\section*{Residual excitation of an ion moved with a bump-function velocity}

\subsection*{Problem}

An ion of mass $m=40$ amu starts in the ground state of a one-dimensional harmonic well of constant angular frequency $\omega$. The well is moved through a distance $L$ in a time $T$, and no other force acts:
\begin{equation}
H=\frac{p^2}{2m}+\frac{m\omega^2}{2}\,[x-x_0(t)]^2,\qquad
\dot x_0=\frac{L}{TN}\,f(s),\qquad s=\frac tT .
\end{equation}
The velocity profile vanishes outside $0<s<1$, and inside it is
\begin{equation}
f(s)=\exp\left[-\frac{a}{s(1-s)}\right],\qquad N(a)=\int_0^1 f(s)\,ds,\qquad a>0 .
\end{equation}
At fixed $\omega$, $a$ and $L$, the final mean number of quanta $\bar n(T)$ has zeros that divide the curve into lobes. The table gives the centres $T_i$ of three lobes, midway between their bounding zeros, and the excitation there. The data are made for this exercise and rounded.

\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & lobes counted from the first & $T_i$ ($\mu$s) & $\bar n_i$\\
\hline
1 & 0 & 6.30 & 220\\
2 & 4 & 10.12 & 2.7\\
3 & 8 & 13.85 & 0.086\\
\hline
\end{tabular}
\end{center}

The errors are independent, with standard deviations of 0.01 $\mu$s for each $T_i$ and 3\% for each $\bar n_i$.

(a) Express $\bar n$ as an integral. (b) Find its form for long durations. (c) Infer $\omega$, $a$ and $L$ from readings 1 and 3, and test the result on reading 2. (d) Propagate the errors. (e) Relate the decay law to the smoothness of $f$.

\subsection*{Solution}

\paragraph{(a) The excitation.}
The lowering operator of the instantaneous well is $c=\sqrt{m\omega/2\hbar}\,[x-x_0+ip/(m\omega)]$. In the Heisenberg picture it obeys
\begin{equation}
\dot c=-i\omega c-\sqrt{\frac{m\omega}{2\hbar}}\;\dot x_0 .
\end{equation}
Integration gives $c(T)=e^{-i\omega T}[c(0)-\alpha]$, where, with $k=\omega T$,
\begin{equation}\label{eq:full}
\alpha=\sqrt{\frac{m\omega}{2\hbar}}\,\frac{L}{N}\,I(k),\qquad
I(k)=\int_0^1 f(s)\,e^{iks}\,ds .
\end{equation}
The initial state is annihilated by $c(0)$, so it is an eigenstate of $c(T)$. The ion therefore ends in a coherent state with $\bar n=|\alpha|^2$. The transition amplitude to the first excited level has modulus $|\alpha|e^{-|\alpha|^2/2}$, which approaches $|\alpha|$ as $\alpha\to0$.

\paragraph{(b) The saddle points.}
Write $f=e^{-a/s}e^{-a/(1-s)}$. This function is analytic and bounded by 1 in the strip $0<\mathrm{Re}\,s<1$, so the path may be moved onto the two straight segments $0\to(1+i)/2\to1$. The reflection $s\to1-s^*$ exchanges them. If $I_0$ is the integral along the first, then
\begin{equation}
I=I_0+e^{ik}I_0^*=2e^{ik/2}\,\mathrm{Re}\left(e^{-ik/2}I_0\right).
\end{equation}
The exponent $-a/s+iks$ is stationary at $s_0=\sqrt{a/k}\,e^{i\pi/4}$, which lies on the first segment for $k>2a$ and approaches the endpoint as $k$ grows. With $s=\rho s_0$,
\begin{equation}
-\frac as+iks=-\lambda\left(\rho+\frac1\rho\right),\qquad
\lambda=\sqrt{ak}\,e^{-i\pi/4}=\sqrt{\frac{ak}{2}}\,(1-i).
\end{equation}
Since $\mathrm{Re}\,\lambda>0$, Laplace's method applies at $\rho=1$ for $k\to\infty$ at fixed $a$. There $\rho+1/\rho\simeq2+(\rho-1)^2$, and the remaining factor $e^{-a/(1-s)}$ equals $e^{-a}[1+O(k^{-1/2})]$. Hence $I_0\simeq e^{-a}s_0\sqrt{\pi/\lambda}\,e^{-2\lambda}$, and
\begin{equation}\label{eq:asym}
I=2\sqrt\pi\,a^{1/4}e^{-a}\,k^{-3/4}\,e^{-\sqrt{2ak}}\,e^{ik/2}
\left[\cos\Phi+O(k^{-1/2})\right],
\end{equation}
\begin{equation}
\Phi=\frac k2-\sqrt{2ak}-\frac{3\pi}{8}.
\end{equation}
The envelope of the amplitude contains the stretched exponential $e^{-\sqrt{2a\omega T}}$. It falls faster than any power of $T$ and more slowly than $e^{-\eta T}$ for any $\eta>0$. The zeros come from the interference of the two saddles, one near each end of the ramp. To leading order,
\begin{equation}\label{eq:model}
\bar n=A\,T^{-3/2}e^{-2b\sqrt T}\cos^2\Phi,\qquad
b=\sqrt{2a\omega},\qquad
A=\frac{2\pi mL^2e^{-2a}}{\hbar N^2}\sqrt{\frac a\omega}.
\end{equation}

\paragraph{(c) The inversion.}
We use Eq.~\eqref{eq:model} and treat $\Phi$ as linear across one lobe, so that $\Phi$ is a multiple of $\pi$ at each centre. Define
\begin{equation}
Y=\ln\frac{\bar n_1T_1^{3/2}}{\bar n_3T_3^{3/2}},\qquad
D=\sqrt{T_3}-\sqrt{T_1},\qquad \Delta=T_3-T_1 .
\end{equation}
The ratio of the two heights gives $Y=2bD$. The phase increases for $k>2a$, and over $M=8$ lobes it advances by $\omega\Delta/2-bD=M\pi$. Therefore
\begin{equation}\label{eq:inv}
b=\frac{Y}{2D},\qquad \omega=\frac{2\pi M+Y}{\Delta},\qquad a=\frac{b^2}{2\omega}.
\end{equation}
The height of the first lobe then fixes the distance:
\begin{equation}\label{eq:L}
A=\bar n_1T_1^{3/2}e^{2b\sqrt{T_1}},\qquad
L=Ne^{a}\left(\frac\omega a\right)^{1/4}\sqrt{\frac{\hbar A}{2\pi m}} .
\end{equation}
The data give $Y=6.665$, $b=2.751\ \mu\mathrm{s}^{-1/2}$ and $\ln(A/\mu\mathrm{s}^{3/2})=21.96$. It follows that $\omega/2\pi=1.2001$ MHz and $a=0.502$. Numerical integration gives $N=0.0660$, and so $L=201$ $\mu$m.

At $T_2$ the envelope in Eq.~\eqref{eq:model} predicts $\bar n=2.69$. A simple exponential through readings 1 and 3 predicts 4.15, and a power law through them predicts 1.96. The stretched exponential agrees with the reading 2.7 within its standard error, whereas the other two miss it by more than five times that error. The absolute phase, which the inversion did not use, comes out as $\Phi(T_1)/\pi=4.99$, where the model requires an integer.

The lobe height of $\bar n$ is plotted against the duration $T$ for the three decay laws, each passing through readings 1 and 3; the stretched exponential is the envelope with $b=2.751\ \mu\mathrm{s}^{-1/2}$, without the factor $\cos^2\Phi$ that produces the zeros. Between these readings the simple exponential lies above the envelope and the power law below it, and only the envelope meets reading 2 at $T_2=10.12$ $\mu$s.

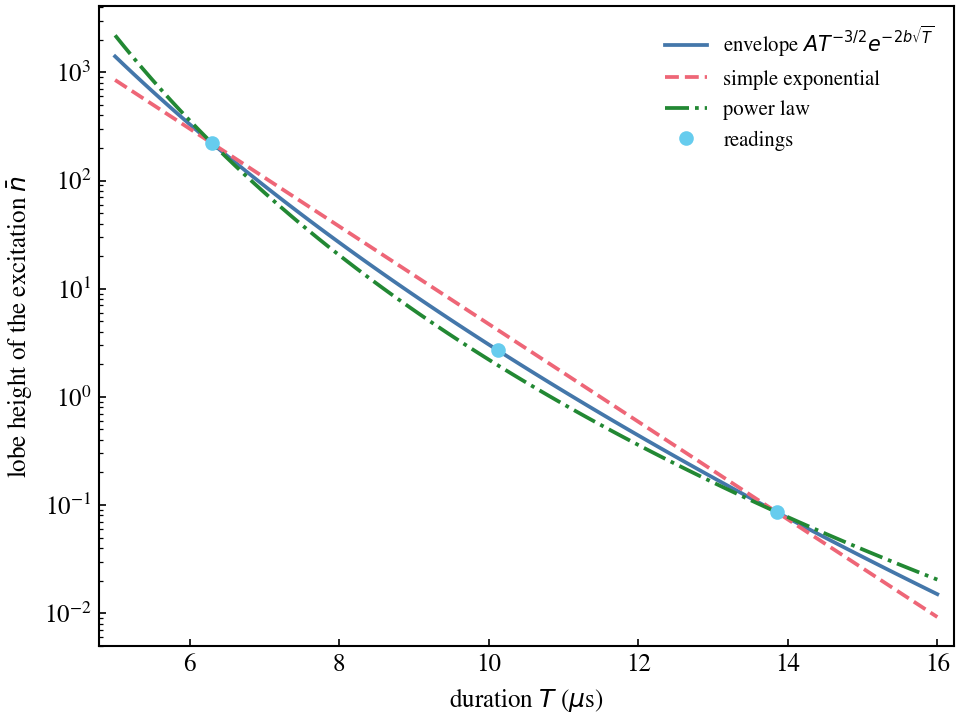

The data span $k=47.5$ to $104$. To test the asymptotic form in this range, we integrate Eq.~\eqref{eq:full} numerically with the inferred parameters. The results at the three durations are $\bar n=217$, $2.66$ and $0.0850$, each within one standard error of its reading.

\paragraph{(d) The errors.}
Let $\epsilon_i=\delta\bar n_i/\bar n_i$, and take $m$ and $M$ as free of error. To first order in the errors, Eqs.~\eqref{eq:inv} and \eqref{eq:L} give
\begin{align}
\delta Y&=\epsilon_1-\epsilon_3+\frac32\left(\frac{\delta T_1}{T_1}-\frac{\delta T_3}{T_3}\right),\\
\frac{\delta b}{b}&=\frac{\delta Y}{Y}-\frac1{2D}\left(\frac{\delta T_3}{\sqrt{T_3}}-\frac{\delta T_1}{\sqrt{T_1}}\right),\\
\frac{\delta\omega}{\omega}&=\frac{\delta Y}{\omega\Delta}-\frac{\delta T_3-\delta T_1}{\Delta},\qquad
\frac{\delta a}{a}=2\,\frac{\delta b}{b}-\frac{\delta\omega}{\omega},\\
\frac{\delta A}{A}&=\epsilon_1+\left(\frac{3}{2T_1}+\frac{b}{\sqrt{T_1}}\right)\delta T_1+2\sqrt{T_1}\,\delta b,\\
\frac{\delta L}{L}&=\frac12\frac{\delta A}{A}+\frac14\frac{\delta\omega}{\omega}+\kappa\,\frac{\delta a}{a}.
\end{align}
The last coefficient is the logarithmic derivative of $Ne^aa^{-1/4}$ with respect to $\ln a$:
\begin{equation}
\kappa=a-\frac14-\frac aN\int_0^1\frac{f(s)\,ds}{s(1-s)}=-2.08.
\end{equation}
The errors of $A$, $\omega$ and $a$ are correlated, so each result is first expressed through the four independent errors. Each coefficient is then multiplied by the standard deviation of its datum, and the products are added in quadrature.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & $\epsilon_1$ & $\epsilon_3$ & $\delta T_1/\mu\mathrm{s}$ & $\delta T_3/\mu\mathrm{s}$ & standard error\\
\hline
$\delta\omega/\omega$ & $0.0176$ & $-0.0176$ & $0.137$ & $-0.134$ & 0.21\%\\
$\delta a/a$ & $0.282$ & $-0.282$ & $0.264$ & $-0.120$ & 1.2\%\\
$\delta L/L$ & $0.952$ & $-0.452$ & $1.53$ & $-0.662$ & 3.6\%\\
\hline
\end{tabular}
\end{center}

The inferred parameters are
\begin{equation}
\frac{\omega}{2\pi}=(1.2001\pm0.0025)\ \mathrm{MHz},\quad
a=0.502\pm0.006,\quad
L=(201\pm7)\ \mu\mathrm{m}.
\end{equation}
The timing errors supply the larger part of the variance of $\omega$, and the excitation errors the larger part of that of $a$. A common calibration error $\epsilon_1=\epsilon_3=\epsilon$ cancels in $Y$. It leaves $\omega$ and $a$ unchanged and gives $\delta L/L=\epsilon/2$.

\paragraph{(e) Smoothness and decay.}
A smooth profile on the real line that vanishes outside $[0,1]$ has Gevrey order $\gamma>1$ if $|f^{(j)}|\le CR^j(j!)^\gamma$ for all $j\ge0$, with constants $C$ and $R$. Integrating by parts $j$ times produces no boundary terms, so $|I|\le C(R/k)^j(j!)^\gamma\le C(Rj^\gamma/k)^j$. Choosing $j$ as the integer part of $(k/R)^{1/\gamma}/e$ gives $|I|\le Ce^{-\gamma j}$, and hence the upper bound
\begin{equation}\label{eq:gevrey}
|I|\le Ce^{\gamma}\exp\left[-\frac\gamma e\left(\frac{\omega T}{R}\right)^{1/\gamma}\right].
\end{equation}
For the bump function and $0<s\le1/2$, the circle $|z-s|=s/2$ has $\mathrm{Re}(1/z)\ge2/(3s)$, so $|f(z)|\le e^{-w}$ on it, with $w=2a/(3s)$. Cauchy's estimate and $w^je^{-w}\le j!$ yield
\begin{equation}
|f^{(j)}(s)|\le j!\left(\frac2s\right)^je^{-w}\le\left(\frac3a\right)^j(j!)^2 ,
\end{equation}
and symmetry extends this to $1/2\le s<1$. The bump thus has Gevrey order 2. It has no lower order, because for $\gamma<2$ the bound \eqref{eq:gevrey} would fall below the lobe heights of Eq.~\eqref{eq:asym} at large $T$.